# Steady heat flow without stress in a plane body

**Lecturer:** The attempt on your sheet is wrong. It ends with zero stress in a plate that is stressed. Read it out, and we will find the line that breaks it.

**Student:** I don't see how it can be wrong, but here is the setting. A circular glass disc, standing in for a fused silica plate, has radius $a$ = 50 mm and thickness $h$ = 1 mm. I write $\vartheta = T - T_0$, where $T_0$ is the temperature of the surroundings and the disc is unstressed at uniform $T_0$. The edge is held at

$$\vartheta(a,\theta) = \vartheta_2 \cos 2\theta ,$$

with $\vartheta_2$ = 50 K. The edge is free of traction, and both faces are in contact with the surrounding gas.

**Lecturer:** Let us also fix the model. The glass is isotropic and uniform, the disc stays flat, and the temperature is taken as constant through the thickness. Tensile stress is positive. Now the attempt.

## The wrong attempt

**Student:** Four lines.

> **Wrong: the conclusion below is false.**
>
> (W1) The heat flow is steady, so $\nabla^2\vartheta = 0$ in the disc.
>
> (W2) With the given edge temperature, $\vartheta = \vartheta_2\,(r/a)^2\cos 2\theta$.
>
> (W3) The Airy function obeys $\nabla^4 F = -E\alpha\nabla^2\vartheta = 0$, with $F = \partial F/\partial r = 0$ at the free edge.
>
> (W4) Hence $F = 0$, and the disc has no in-plane thermal stress.

The last step is a theorem. You can't argue with it.

**Lecturer:** I don't argue with the theorem. I doubt that your disc satisfies its premise. How much heat do the faces give off?

## The symptom

**Student:** None in total. The hot parts lose heat, the cold parts gain it, and the cosine averages to zero over the disc.

**Lecturer:** Then don't take the whole disc. Take the hot quarter, $-\pi/4<\theta<\pi/4$, where your $\vartheta$ is positive throughout the interior. How much heat enters through its arc, if the conductivity is $k$?

**Student:** The radial gradient at the edge is $(2\vartheta_2/a)\cos 2\theta$. So the arc lets in

$$kh\int_{-\pi/4}^{\pi/4}\frac{2\vartheta_2}{a}\cos 2\theta\; a\,d\theta = 2kh\vartheta_2 .$$

Through each straight side,

$$kh\int_0^a \frac{2\vartheta_2 r}{a^2}\,dr = kh\vartheta_2$$

leaves. Two sides make $2kh\vartheta_2$. The account balances, as I said.

**Lecturer:** It balances with nothing left for the faces. Let each face lose heat at the rate $H\vartheta$ per unit area. What does the quarter lose?

**Student:** With two faces,

$$2H\int_{-\pi/4}^{\pi/4}\!\int_0^a \vartheta_2\frac{r^2}{a^2}\cos 2\theta\; r\,dr\,d\theta = \frac{H\vartheta_2a^2}{2}.$$

That is positive, and nothing supplies it.

**Lecturer:** Divide it by the heat that enters through the arc.

**Student:** I get $Ha^2/(4kh)$. That could still be tiny.

**Lecturer:** Let us put in model values. I assume $k$ = 1.5 W/(m K) and $H$ = 10 W/(m² K). The ratio is then 4.17. Your field would have the faces give off more heat than enters through the arc, while the quarter stays at a steady temperature. That is the symptom.

## The faulty line

**Student:** So (W1) is the culprit? But "steady" means that nothing changes with time.

**Lecturer:** It does, and that removes the storage term from the heat balance. It does not remove the face term. For a small piece of the disc, the net heat conducted in per unit area is $kh\nabla^2\vartheta$. In the steady state it equals the loss through the two faces:

$$kh\nabla^2\vartheta = 2H\vartheta .$$

Line (W1) dropped the right-hand side. Line (W2) inherited the mistake, and so did the zero in (W3).

**Student:** My edge temperature is a pure harmonic, though. Doesn't that count for something?

**Lecturer:** It fixes the angular dependence $\cos 2\theta$. The field inside must still obey the heat balance, and a cosine on the edge does not make its Laplacian vanish.

## What the theorem says

**Student:** Then show me that the Airy equation itself is sound. I copied it.

**Lecturer:** Take plane stress, with $\sigma_{xx}=F_{yy}$, $\sigma_{yy}=F_{xx}$ and $\sigma_{xy}=-F_{xy}$, where subscripts on $F$ mean derivatives. These stresses are in equilibrium without body forces. The strains are

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E}+\alpha\vartheta,\quad
\varepsilon_{yy}=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E}+\alpha\vartheta,\quad
\varepsilon_{xy}=\frac{1+\nu}{E}\sigma_{xy},$$

with constant Young's modulus $E$, Poisson's ratio $\nu$ and expansion coefficient $\alpha$. They must fit together:

$$\partial_y^2\varepsilon_{xx}+\partial_x^2\varepsilon_{yy}=2\,\partial_x\partial_y\varepsilon_{xy}.$$

Insert the strains. The terms in $\nu$ cancel, and

$$\nabla^4F=-E\alpha\nabla^2\vartheta$$

remains.

**Student:** And the edge conditions?

**Lecturer:** Zero traction makes the gradient of $F$ constant along the edge. A simply connected plate has one edge curve, so we can subtract one linear function from $F$, which carries no stress. That leaves $F=0$ and $\partial F/\partial n=0$ on the edge.

If $\vartheta$ is harmonic, multiply $\nabla^4F=0$ by $F$ and integrate by parts twice. The edge terms vanish, and

$$\int(\nabla^2F)^2\,dA=0 .$$

So $F$ is harmonic in the plate and zero on its edge, which makes it zero everywhere.

**Student:** So (W4) does follow from (W3). Could a field that isn't harmonic be free of stress as well?

**Lecturer:** No. Zero stress makes $F$ linear in $x$ and $y$, so $\nabla^4F=0$, and the Airy equation returns $\nabla^2\vartheta=0$. Under these premises, the plate is free of in-plane stress exactly when its temperature is harmonic. Your disc loses heat through its faces, so it is stressed.

## The mended derivation

**Student:** Fine. Let me redo the temperature. I set $\rho=r/a$ and

$$\mu^2=\frac{2Ha^2}{kh}.$$

The heat balance becomes $a^2\nabla^2\vartheta=\mu^2\vartheta$. The solution that is finite at the centre and fits the edge is

$$\vartheta=\vartheta_2\,\frac{I_2(\mu\rho)}{I_2(\mu)}\cos2\theta ,$$

where $I_n$ is the modified Bessel function of the first kind.

**Lecturer:** Good. Now find a particular solution of the Airy equation.

**Student:** Since $\nabla^2\vartheta=\mu^2\vartheta/a^2$, I can take $-E\alpha a^2\vartheta/\mu^2$. But it doesn't vanish at the edge.

**Lecturer:** Add the biharmonic terms $\rho^2\cos2\theta$ and $\rho^4\cos2\theta$. With $F=0$ at $\rho=1$ built in,

$$F=-\frac{E\alpha\vartheta_2a^2}{\mu^2}\left[\frac{I_2(\mu\rho)}{I_2(\mu)}-(1-B)\rho^2-B\rho^4\right]\cos2\theta .$$

**Student:** The radial derivative must vanish too. That requires

$$\frac{\mu I_2'(\mu)}{I_2(\mu)}=2(1-B)+4B=2+2B .$$

With $\mu I_2'(\mu)=2I_2(\mu)+\mu I_3(\mu)$ I find

$$B=\frac{\mu I_3(\mu)}{2I_2(\mu)} .$$

Do I now have to differentiate everything twice?

**Lecturer:** There is a shortcut for the hoop stress at the edge. The sum $\sigma_{rr}+\sigma_{\theta\theta}$ equals $\nabla^2F$, and $\sigma_{rr}$ is zero there. In the bracket, $\rho^2\cos2\theta$ is harmonic, and $a^2\nabla^2(\rho^4\cos2\theta)=12\rho^2\cos2\theta$. So

$$\sigma_{\theta\theta}(a,\theta)=-E\alpha\vartheta_2\left[1-\frac{12B}{\mu^2}\right]\cos2\theta
=-E\alpha\vartheta_2\left[1-\frac{6I_3(\mu)}{\mu I_2(\mu)}\right]\cos2\theta .$$

The recurrence $I_2(\mu)-I_4(\mu)=6I_3(\mu)/\mu$ turns this into

$$\boxed{\sigma_{\theta\theta}(a,\theta)=-E\alpha\vartheta_2\,\frac{I_4(\mu)}{I_2(\mu)}\cos2\theta}$$

**Student:** The minus sign puts the hot parts of the edge in compression and the cold parts in tension.

**Lecturer:** Yes, for positive $\alpha$ and $\vartheta_2$. Poisson's ratio has dropped out.

## The size of the error

**Student:** Perhaps the stress is too small to matter.

**Lecturer:** Compute it. For the model glass I assume $E$ = 70 GPa and $\alpha$ = 5 × 10⁻⁷ K⁻¹. All the numbers below belong to this model.

| Quantity | Wrong attempt | Mended derivation |
|---|---:|---:|
| Loss parameter $\mu$ | 0 | 5.77 |
| $\vartheta$ at $r=a/2$, $\theta=0$ | 12.5 K | 2.64 K |
| Edge hoop stress at $\theta=0$ | 0 | −0.598 MPa |
| Edge hoop stress at $\theta=\pi/2$ | 0 | 0.598 MPa |

The product $E\alpha\vartheta_2$ is 1.75 MPa, and the edge hoop stress reaches the fraction 0.342 of it. Your error is this entire stress: relative to the mended value, it is 100 percent.

**Student:** And does the new field pass the test on the hot quarter?

**Lecturer:** It does. Write $g(\rho)=I_2(\mu\rho)/I_2(\mu)$ and integrate the radial equation from the centre to the edge:

$$g'(1)=\int_0^1\frac{4g}{\rho}\,d\rho+\mu^2\int_0^1 g\,\rho\,d\rho .$$

Multiplied by $kh\vartheta_2$, the left side is the heat entering through the arc. The first integral is the heat leaving through the two straight sides, and the second is the loss through the faces. Now all the heat is accounted for.

**Student:** One more objection. If I make $H$ small, my answer must come back.

**Lecturer:** With the other quantities fixed, it does. The leading terms of the Bessel functions give

$$\frac{I_4(\mu)}{I_2(\mu)}\to\frac{\mu^2}{48}\quad(\mu\to0),\qquad
\sigma_{\theta\theta}(a,\theta)\to-\frac{E\alpha\vartheta_2Ha^2}{24kh}\cos2\theta .$$

But $H$ enters through $Ha^2/(kh)$. At fixed $H$ and $k$, a wider or thinner disc has a larger $\mu$. For our disc this leading term would give a fraction of 0.694, which is larger than the full result, so we keep the Bessel functions.

The loss parameter $\mu$ is varied in the plot, which shows the size of the edge hoop stress at $\theta=0$ as a fraction of $E\alpha\vartheta_2$; no other parameter enters this fraction. The full result and its leading term merge at small $\mu$, where the stress vanishes. At our disc's value, $\mu$ = 5.77, the leading term already lies far above the full curve.

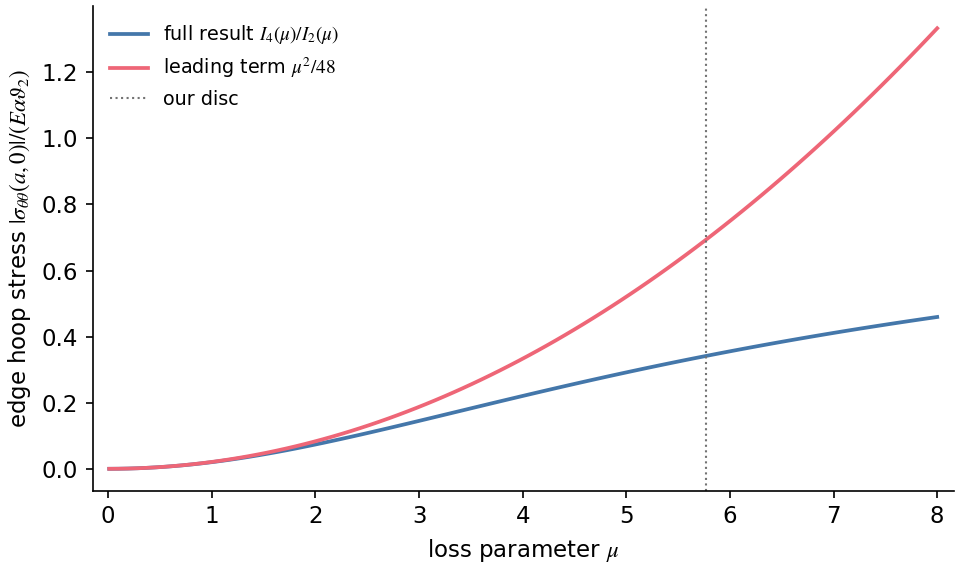

**Student:** What if the faces lose nothing, but a lamp heats the disc evenly?

**Lecturer:** Then the same line needs a source. Let the disc absorb a uniform power $q$ per unit area, with its edge at $T_0$. The heat balance is $kh\nabla^2\vartheta=-q$, so $\nabla^4F=E\alpha q/(kh)$. With the free-edge conditions,

$$F=\frac{E\alpha q a^4}{64kh}(1-\rho^2)^2,\qquad
\sigma_{\theta\theta}(a)=\frac{E\alpha q a^2}{8kh}.$$

The heated disc has its edge in tension.

**Student:** So before I write $\nabla^2\vartheta=0$, I have to account for the heat crossing the faces as well as the heat flowing in the plane.

**Lecturer:** Yes. In this thin-plate model, steady flow gives a harmonic temperature when the net heat input through the faces and from sources inside vanishes at every point of the plane. Then your line (W1) holds, and the zero stress follows.